\section{Iron transport and dopant movement from anneals of equal budget}

A silicon slab of thickness $W$ has a phosphorus emitter at its face $x=0$ and contains dissolved iron. Anneals at several temperatures are timed so that each moves the phosphorus by the same amount. The anneal times and the iron left in the slab then determine the Arrhenius parameters of both species.

\subsection*{Premises}

Write $\beta=1/(kT)$. In this model system the phosphorus and iron diffusivities are independent of concentration:
\begin{equation}
D=D_0e^{-E_a\beta},\qquad D_m=D_{m0}e^{-E_m\beta}.
\end{equation}
The phosphorus surface is sealed. With dopant concentration $N(x,t)$ vanishing deep in the slab, two integrations by parts give
\begin{equation}
\frac{d}{dt}\int_0^\infty x^2N\,dx=D\int_0^\infty x^2\frac{\partial^2N}{\partial x^2}\,dx=2D\int_0^\infty N\,dx .
\end{equation}
The dose is constant, so the mean square depth grows by $2Dt$. The dopant budget $B=Dt$ is therefore half the measured increase in mean square depth.

The iron is uniform at the start and stays mobile. The emitter is a perfect sink, placed at $x=0$, and the face $x=W$ is impermeable. Heating and cooling ramps are left out of the model.

At fixed budget $t=Be^{E_a\beta}/D_0$, hence
\begin{equation}
D_mt=B\,\frac{D_{m0}}{D_0}\,e^{(E_a-E_m)\beta}.
\end{equation}

\subsection*{Iron left in the slab}

Let $\xi=x/W$ and $\theta=D_mt/W^2$. The iron concentration, divided by its initial value, obeys
\begin{equation}
\frac{\partial c}{\partial\theta}=\frac{\partial^2c}{\partial\xi^2},\qquad c(0,\theta)=0,\qquad \left.\frac{\partial c}{\partial\xi}\right|_{\xi=1}=0,\qquad c(\xi,0)=1 .
\end{equation}
The modes are $\sin(\lambda_n\xi)$ with $\lambda_n=(2n+1)\pi/2$. Projecting the initial value 1 on them gives amplitudes $2/\lambda_n$, and each mode has mean $1/\lambda_n$ over the slab. The fraction of iron left is thus
\begin{equation}
f(\theta)=\sum_{n=0}^{\infty}\frac{8}{\pi^2(2n+1)^2}\,e^{-(2n+1)^2\pi^2\theta/4},
\end{equation}
\begin{equation}
f'(\theta)=-2\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2\theta/4}\qquad(\theta>0).
\end{equation}
Since $f'<0$ and $f$ falls from 1 to 0, each reading between 0 and 1 fixes one value of $\theta$.

\subsection*{Problem}

The following values are made for this exercise and rounded as data are. The slab thickness is 1.00 mm. Each listed time is the one at which the measured budget reached 200 nm$^2$.

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $t$ (s) & $f$\\ \hline
973 & 24000 & 0.139\\
1023 & 4100 & 0.514\\
1073 & 850 & 0.740\\
1123 & 200 & 0.848
\end{tabular}
\end{center}

The standard error of each $f$ is 0.005, and the relative standard error of each budget is 0.02. These errors are independent; temperatures and times are taken as free of error. Infer $E_a$, $D_0$, $E_m$ and $D_{m0}$ with their standard errors. Then find how much $D_mt$ changes between the hottest and the coldest anneal at equal dopant budget.

\subsection*{Inversion}

Solve $f(\theta_i)=f_i$ for each reading, with the terms $n=0$ to $20$ of the series. Two sets of diffusivities follow:
\begin{equation}
D_i=\frac{B}{t_i},\qquad D_{m,i}=\frac{\theta_iW^2}{t_i}.
\end{equation}
Their logarithms, taken of the values in cm$^2$/s, are linear in $\beta_i$. For the four anneals define
\begin{equation}
\bar\beta=\frac14\sum_i\beta_i,\qquad S=\sum_i(\beta_i-\bar\beta)^2,\qquad a_i=\frac{\beta_i-\bar\beta}{S},\qquad b_i=\frac14-a_i\bar\beta .
\end{equation}
Unweighted least squares gives
\begin{equation}
E_m=-\sum_i a_i\ln D_{m,i},\qquad \ln D_{m0}=\sum_i b_i\ln D_{m,i},
\end{equation}
\begin{equation}
E_a=-\sum_i a_i\ln D_i,\qquad \ln D_0=\sum_i b_i\ln D_i .
\end{equation}
Because the same $a_i$ serve both fits and $\sum_i a_i=0$, subtraction yields
\begin{equation}
E_a-E_m=\sum_i a_i\ln\theta_i .
\end{equation}
The slope of $\ln\theta$ against $\beta$ is therefore the energy difference in the fixed-budget law.

\subsection*{How the errors carry through}

To first order, an error $\delta f_i$ changes $\ln\theta_i$ by $\delta f_i/[\theta_if'(\theta_i)]$. Its standard error is
\begin{equation}
s_i=\frac{\sigma_f}{\theta_i|f'(\theta_i)|}.
\end{equation}
Since $t_i$ has no error, $s_i$ is also the standard error of $\ln D_{m,i}$. The intermediate results are:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\theta_i$ & $s_i$ & $D_{m,i}$ (cm$^2$/s)\\ \hline
973 & 0.715 & 0.0204 & 2.98 × 10⁻⁷\\
1023 & 0.186 & 0.0208 & 4.53 × 10⁻⁷\\
1073 & 0.0531 & 0.0385 & 6.25 × 10⁻⁷\\
1123 & 0.0181 & 0.0658 & 9.07 × 10⁻⁷
\end{tabular}
\end{center}

For independent errors, the linear estimators give
\begin{equation}
\sigma_{E_m}^2=\sum_i a_i^2s_i^2,\qquad \sigma_{\ln D_{m0}}^2=\sum_i b_i^2s_i^2 .
\end{equation}
The relative budget error $\sigma_B$ is the same for all anneals. With $\sum_i a_i^2=1/S$ and $\sum_i b_i^2=1/4+\bar\beta^2/S$,
\begin{equation}
\sigma_{E_a}=\frac{\sigma_B}{\sqrt S},\qquad \sigma_{\ln D_0}=\sigma_B\sqrt{\frac14+\frac{\bar\beta^2}{S}} .
\end{equation}
The budget errors do not enter $D_{m,i}$, so $E_a$ and $E_m$ have independent errors and
\begin{equation}
\sigma_{E_a-E_m}^2=\sigma_{E_a}^2+\sigma_{E_m}^2 .
\end{equation}

Errors common to all anneals act differently. A small relative error $\eta$ in $W$ shifts every $\ln D_{m,i}$ by $2\eta$. As $\sum_i a_i=0$ and $\sum_i b_i=1$, it leaves $E_m$ unchanged and shifts $\ln D_{m0}$ by $2\eta$. A common relative error $\eta$ in the budget scale likewise leaves $E_a$ unchanged and shifts $\ln D_0$ by $\eta$.

\subsection*{Inferred parameters}

\begin{center}
\begin{tabular}{lcc}
Quantity & Estimate & Standard error\\ \hline
$E_a$ (eV) & 3.00 & 0.017\\
$E_m$ (eV) & 0.690 & 0.039\\
$E_a-E_m$ (eV) & 2.31 & 0.042\\
$D_0$ (cm$^2$/s) & 0.30 & 0.19 in $\ln D_0$\\
$D_{m0}$ (cm$^2$/s) & 0.0011 & 0.45 in $\ln D_{m0}$
\end{tabular}
\end{center}

Every residual of the two fits is smaller than the standard error of its point. The hottest anneal supplies more than half of the variance of $E_m$, through the term $a_4^2s_4^2$. A more precise reading of $f$ at that temperature therefore reduces $\sigma_{E_m}$ more than an equal fractional reduction of $s_i$ at any other temperature.

The prefactor is an extrapolation to $\beta=0$. At the centre of the data, $\ln D_m(\bar\beta)$ is the mean of the four logarithms, with standard error $\frac14(\sum_i s_i^2)^{1/2}$, or 0.020. This is less than a tenth of the standard error of $\ln D_{m0}$.

\subsection*{Consequence for the recipe}

Let $G$ be the ratio of $D_mt$ at 973 K to its value at 1123 K for the same dopant budget. Then
\begin{equation}
G=e^{(E_a-E_m)(\beta_1-\beta_4)},\qquad \sigma_{\ln G}=(\beta_1-\beta_4)\,\sigma_{E_a-E_m}.
\end{equation}
The data give $G$ equal to 39.8, with a standard error of 0.067 in $\ln G$. The iron diffusion length $\sqrt{D_mt}$ grows by the factor $\sqrt G$, which is 6.31.

The inferred $E_a-E_m$ is positive by more than ten standard errors. Under the premises used, the longer anneal at lower temperature thus has the larger $\theta$. Because $f'(\theta)<0$, it leaves less iron in the slab and brings more to the emitter for the same dopant movement.

How much iron stays in the slab when anneals at different temperatures move the phosphorus equally? The plot shows $f$ against $T$ for a budget of 200 nm$^2$ and a slab thickness of 1.00 mm, with the curve calculated from the inferred Arrhenius parameters and the four readings as points. The fraction left rises with temperature over the whole range shown, and the readings lie close to the curve.

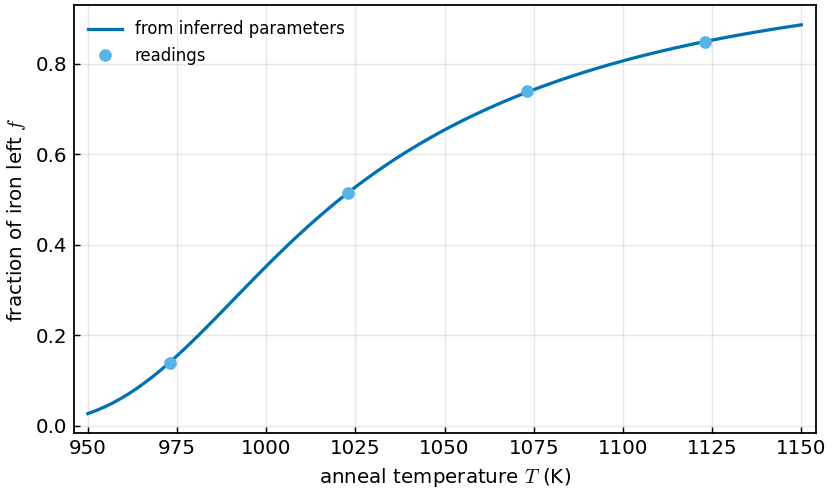

